# Projected range in an amorphous target

The projected range $R_p(E)$ is the mean displacement of an ion of initial energy $E$, from its starting point to its resting point, measured along its initial direction. The problems below derive $R_p$ from the collision cross section and the electronic stopping, and then evaluate it for a model of boron in amorphous silicon. They rest on three premises.

- **Target.** The target is homogeneous and isotropic, with $N$ atoms per unit volume at random positions, and earlier ions do not alter it. It fills all space, so an ion that turns back through its starting plane is still counted.
- **Nuclear collisions.** Collisions are independent, binary, elastic and nonrelativistic. The ion, of mass $M_1$, transfers an energy $T$ to an atom of mass $M_2$ at rest, with differential cross section $d\sigma$. The ion is deflected by the angle $\phi$ in the **laboratory** frame, with uniformly distributed azimuth.
- **Electronic stopping.** Electrons exert a continuous friction that removes the energy $NS_e(E)$ per unit path and causes no deflection.

The stopping cross sections $S_e$ and $S_n=\int T\,d\sigma$ have the dimension energy times area. We write $\mu=M_2/M_1$, $\kappa=(1+\mu)/2$ and $t=T/E$.

## Problem 1. Deflection and energy transfer

Express $\cos\phi$ through $t$, and find the largest possible $t$.

**Solution.** The squared momenta of the ion before and after the collision are $p^2=2M_1E$ and $p'^2=2M_1(E-T)$. The recoil carries the difference of the two momentum vectors, so

$$2M_2T=p^2+p'^2-2pp'\cos\phi .$$

Division by $2M_1E$ gives $\mu t=2-t-2\sqrt{1-t}\,\cos\phi$, or

$$\cos\phi=\frac{1-\kappa t}{\sqrt{1-t}} . \tag{1}$$

The condition $\cos^2\phi\le1$ reads $\kappa^2t^2\le\mu t$, which limits the transfer to

$$t\le\gamma=\frac{4\mu}{(1+\mu)^2}.$$

For small transfers, (1) gives $1-\cos\phi\approx\mu t/2$. The cosine changes sign at $t=1/\kappa$, which lies below $\gamma$ when $\mu>1$. An ion lighter than the target atoms can therefore be scattered backwards.

## Problem 2. The balance equation

Derive an equation for $R_p(E)$ by following the ion over a short first step $\delta\ell$.

**Solution.** By symmetry about the direction of motion, the mean displacement vector of an ion points along that direction. After a collision the remaining mean displacement thus has length $R_p(E-T)$ and points along the new direction. Its projection on the original direction is $R_p(E-T)\cos\phi$.

During the step the ion advances by $\delta\ell$. With probability $N\,\delta\ell\,d\sigma$ it undergoes a collision of a given kind. With the remaining probability it keeps its direction and loses $NS_e\,\delta\ell$ to electrons. To first order in $\delta\ell$,

$$R_p(E)=\delta\ell+N\delta\ell\int R_p(E-T)\cos\phi\,d\sigma+\Big(1-N\delta\ell\int d\sigma\Big)R_p(E-NS_e\,\delta\ell).$$

Expand the last factor, cancel $R_p(E)$ and divide by $\delta\ell$:

$$1=N\int\big[R_p(E)-R_p(E-T)\cos\phi\big]\,d\sigma+NS_e\frac{dR_p}{dE}. \tag{2}$$

The boundary condition is $R_p\to0$ as $E\to0$.

If the total cross section diverges at small $T$, carry out the derivation with a lower cutoff on $T$. By (1), the bracket in (2) is of order $T$ for a smooth $R_p$, so the cutoff can be removed whenever $S_n$ is finite.

## Problem 3. The integrating factor

Expand $R_p(E-T)$ to first order in $T$, keeping $\cos\phi$ unexpanded, and solve the resulting equation.

**Solution.** With $R_p(E-T)\approx R_p(E)-T\,dR_p/dE$, the bracket in (2) becomes

$$(1-\cos\phi)\,R_p+T\cos\phi\,\frac{dR_p}{dE}.$$

Define the transport cross section $\sigma_{tr}$ and the projected stopping cross section $S_1$:

$$\sigma_{tr}(E)=\int(1-\cos\phi)\,d\sigma,\qquad S_1(E)=S_e(E)+\int T\cos\phi\,d\sigma . \tag{3}$$

Equation (2) turns into a linear differential equation,

$$S_1\frac{dR_p}{dE}+\sigma_{tr}R_p=\frac1N . \tag{4}$$

Assume $S_1>0$ at all energies above zero and up to $E$. This is a separate condition, because backward collisions contribute negatively to $S_1$.

Choose a small energy $E_a>0$ and introduce the integrating factor $\Lambda(E)=\exp\int_{E_a}^E(\sigma_{tr}/S_1)\,de$. Then (4) reads $d(\Lambda R_p)/dE=\Lambda/(NS_1)$. Integration from $E_a$ to $E$ gives

$$R_p(E)=R_p(E_a)\,W(E_a,E)+\int_{E_a}^E\frac{W(E',E)}{NS_1(E')}\,dE',$$

where $W(E',E)=\Lambda(E')/\Lambda(E)$. Since $\sigma_{tr}\ge0$, the weight $W$ lies between 0 and 1. The first term therefore vanishes as $E_a\to0$, and

$$\boxed{R_p(E)=\int_0^E\frac{dE'}{NS_1(E')}\exp\left[-\int_{E'}^E\frac{\sigma_{tr}(e)}{S_1(e)}\,de\right]} \tag{5}$$

This result holds under the three premises, to first order in the energy loss per collision, and for $S_1>0$. Each energy interval contributes a length $dE'/(NS_1)$, reduced by a weight that accumulates the transport collisions between $E$ and $E'$.

The mean path length $L$ counts every step in full, whatever its direction, so it obeys (2) with $\cos\phi$ replaced by 1. Then $\sigma_{tr}=0$ and $S_1=S_e+S_n$, and to the same order

$$L(E)=\int_0^E\frac{dE'}{N\,[S_e(E')+S_n(E')]} . \tag{6}$$

## Problem 4. Coefficients of a model cross section

Assume the power-law cross section

$$d\sigma=\frac{S_n}{2\sqrt\gamma\,E}\,t^{-3/2}\,dt,\qquad 0<t\le\gamma, \tag{7}$$

with an assumed constant $S_n$. The prefactor makes $\int T\,d\sigma=S_n$ at every energy. Find $\sigma_{tr}$ and $S_1$.

**Solution.** By (1), $\cos\phi$ is a function of $t$ with no further dependence on $E$. The definitions (3) therefore give

$$\sigma_{tr}=A\,\frac{S_n}{E},\qquad S_1=S_e+B\,S_n, \tag{8}$$

with the pure numbers

$$A=\frac1{2\sqrt\gamma}\int_0^\gamma\frac{1-\cos\phi}{t^{3/2}}\,dt,\qquad B=\frac1{2\sqrt\gamma}\int_0^\gamma\frac{\cos\phi}{t^{1/2}}\,dt .$$

Substitute $t=\sin^2u$ and let $u_0=\arcsin\sqrt\gamma$. Then $\cos\phi=(1-\kappa\sin^2u)/\cos u$ and $dt=2\sin u\cos u\,du$, so

$$A=\frac1{\sin u_0}\int_0^{u_0}\Big(\kappa-\frac1{1+\cos u}\Big)du=\frac{\kappa u_0-\tan(u_0/2)}{\sin u_0}, \tag{9}$$

$$B=\frac1{\sin u_0}\int_0^{u_0}(1-\kappa\sin^2u)\,du=\Big(1-\frac\kappa2\Big)\frac{u_0}{\sin u_0}+\frac\kappa2\cos u_0 . \tag{10}$$

For $\mu\le3$ we have $\kappa\le2$, so neither term of (10) is negative, and they do not vanish together. Hence $B>0$, and the condition $S_1>0$ is met. We take $\mu\le3$ from here on.

## Problem 5. Reduction to a single integral

Assume in addition that the electronic stopping is proportional to the ion velocity, $S_e\propto\sqrt E$. Reduce (5) to one integral, evaluate (6), and examine the limit of vanishing electronic stopping.

**Solution.** Let $\xi=S_e(E)/S_n$ be the stopping ratio at the initial energy, and put $s=\sqrt{E'/E}$. Then $S_1(E')=S_n(B+\xi s)$. With $v=\sqrt{e/E}$, the integral in the exponent of (5) is

$$2\int_s^1\frac{A\,dv}{v\,(B+\xi v)}=\nu\ln\frac{B+\xi s}{s\,(B+\xi)},\qquad \nu=2\,\frac{A}{B},$$

and the weight becomes

$$W=\left[\frac{s\,(B+\xi)}{B+\xi s}\right]^{\nu}. \tag{11}$$

Since $dE'=2Es\,ds$, the projected range is

$$R_p=\frac{E}{NS_n}\,g(\xi),\qquad g(\xi)=\int_0^1\frac{2}{B+\xi s}\,sW\,ds . \tag{12}$$

The same substitution in (6) gives

$$L=\frac{E}{NS_n}\int_0^1\frac{2}{1+\xi s}\,s\,ds=\frac{E}{NS_n}\,\frac{2\,[\xi-\ln(1+\xi)]}{\xi^2}. \tag{13}$$

For $\xi\to0$ the weight is $s^{\nu}$, and

$$R_p=\frac{E}{NS_n(A+B)},\qquad \frac{R_p}{L}=\frac1{A+B}. \tag{14}$$

This range is linear in $E$, so its first-order expansion has no remainder. In this limit (14) solves the unexpanded equation (2) as well.

## Problem 6. A check on the expansion

With electronic stopping, $R_p$ is no longer linear in $E$. Set up a numerical solution of (2) for the same model that makes no expansion in $T$.

**Solution.** Insert the trial term $E\,\xi^n/(NS_n)$ for $R_p$. It varies as $E^{1+n/2}$, so a collision multiplies it by $(1-t)^{1+n/2}$. The right side of (2) becomes $I_n\xi^n+(1+n/2)\,\xi^{n+1}$, where

$$I_n=\frac1{2\sqrt\gamma}\int_0^\gamma\frac{1-(1-t)^{1+n/2}\cos\phi}{t^{3/2}}\,dt .$$

Approximate $g$ by a polynomial with $K$ terms, $g=\sum_{n=0}^{K-1}c_n\xi^n$. Equation (2) then requires

$$\sum_{n=0}^{K-1}c_n\Big[I_n\,\xi^n+\Big(1+\frac n2\Big)\xi^{n+1}\Big]=1 . \tag{15}$$

Let $\xi_0$ be the stopping ratio at the implant energy. Imposing (15) at the points $\xi=k\xi_0/K$, with $k=1,\dots,K$, gives $K$ linear equations for the $c_n$. The first-order theory corresponds to replacing $I_n$ by $A+(1+n/2)B$. Keeping $I_n$ whole and comparing with (12) therefore measures the effect of the expansion.

## Problem 7. Boron at 50 keV in amorphous silicon

Boron ions of mass 11 amu enter a target of silicon atoms of mass 28 amu with an energy of 50 keV. Use the model of Problems 4 and 5 with these assumed parameters:

- atomic density $N$ = 5 × 10²² cm⁻³;
- nuclear stopping cross section $S_n$ = 2 × 10⁻¹⁴ eV cm²;
- electronic stopping cross section at the implant energy, $S_e$ = 3 × 10⁻¹⁴ eV cm².

Find the projected range, the path length and the sensitivity of the range to the energy, and check the expansion. The results rest on the assumed parameters and are those of the model.

**Solution.**

*Coefficients.* The mass ratio is $\mu$ = 2.55, which satisfies $\mu\le3$. It gives $\kappa$ = 1.77, $\gamma$ = 0.810 and $u_0$ = 1.12 rad. Equations (9) and (10) yield $A$ = 1.51 and $B$ = 0.528, so the exponent in (11) is $\nu$ = 5.72.

At the implant energy the nuclear energy loss is $NS_n$ = 100 eV/nm and the electronic loss is $NS_e$ = 150 eV/nm, so $\xi_0$ = 1.50. From (8), $NS_1$ = 203 eV/nm, and the transport mean free path is $1/(N\sigma_{tr})$ = 331 nm. The length scale in (12) is $E/(NS_n)$ = 500 nm.

*Projected range.* The integrand of (12) vanishes at $s=0$ and takes the following values at four further points.

| $s$ | $E'$ (keV) | Weight $W$ | Integrand of (12) |
|---|---|---|---|
| 1/4 | 3.12 | 0.0369 | 0.0204 |
| 1/2 | 12.5 | 0.266 | 0.208 |
| 3/4 | 28.1 | 0.621 | 0.564 |
| 1 | 50 | 1 | 0.986 |

Simpson's rule on these points gives $g\approx$ 0.3117, and full numerical integration gives $g$ = 0.3125. Hence $R_p$ = 156 nm. The energies below a quarter of the implant energy supply 8.0 % of the integral for $R_p$, against 33 % of the integral for $L$.

*Path length.* Equation (13) gives $L$ = 259 nm, so $R_p/L$ = 0.602. Without electronic stopping, (14) would give the smaller ratio 0.491. Electronic stopping raises the ratio because it removes energy without deflecting the ion.

The plot below shows $R_p$ and $L$ of the model against the initial energy, with $N$ and $S_n$ held fixed and $S_e\propto\sqrt E$ scaled from its value at 50 keV. At low energy nuclear stopping dominates, and $R_p$ approaches the linear law (14). As the energy rises, $R_p$ falls further below that line and $R_p/L$ grows, with electronic stopping exceeding nuclear stopping above 22 keV.

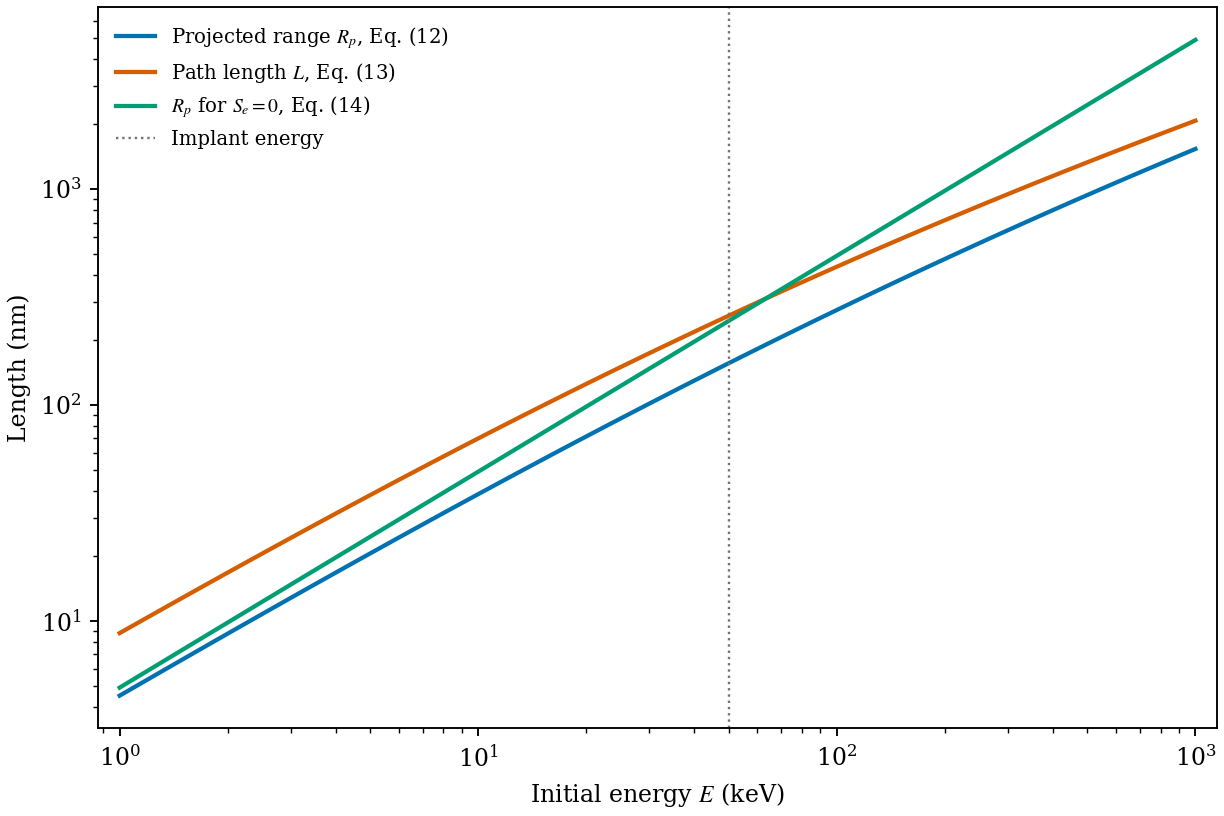

*Energy sensitivity.* Equation (4) supplies the slope without a further integration:

$$\frac{dR_p}{dE}=\frac{1-N\sigma_{tr}R_p}{NS_1}.$$

Its value is 2.61 nm/keV, which corresponds to a logarithmic slope $d\ln R_p/d\ln E$ = 0.834.

*Check of the expansion.* Solving (15) gives $R_p$ = 156.22 nm with $K=6$ and 156.22 nm with $K=8$. The first-order value, 156.27 nm, differs from both by less than 1 %.

The first term dropped in Problem 3 is proportional to $\int T^2\cos\phi\,d\sigma$, which equals 0.023 $S_nE$ for this mass ratio. Without the cosine, the same moment would be $\gamma S_nE/3$, or 0.27 $S_nE$. Forward and backward deflections thus partly cancel in this term.

In this model, and to first order in the energy loss per collision, boron implanted at 50 keV into amorphous silicon travels a mean path of 259 nm and comes to rest at a projected range of **156 nm**.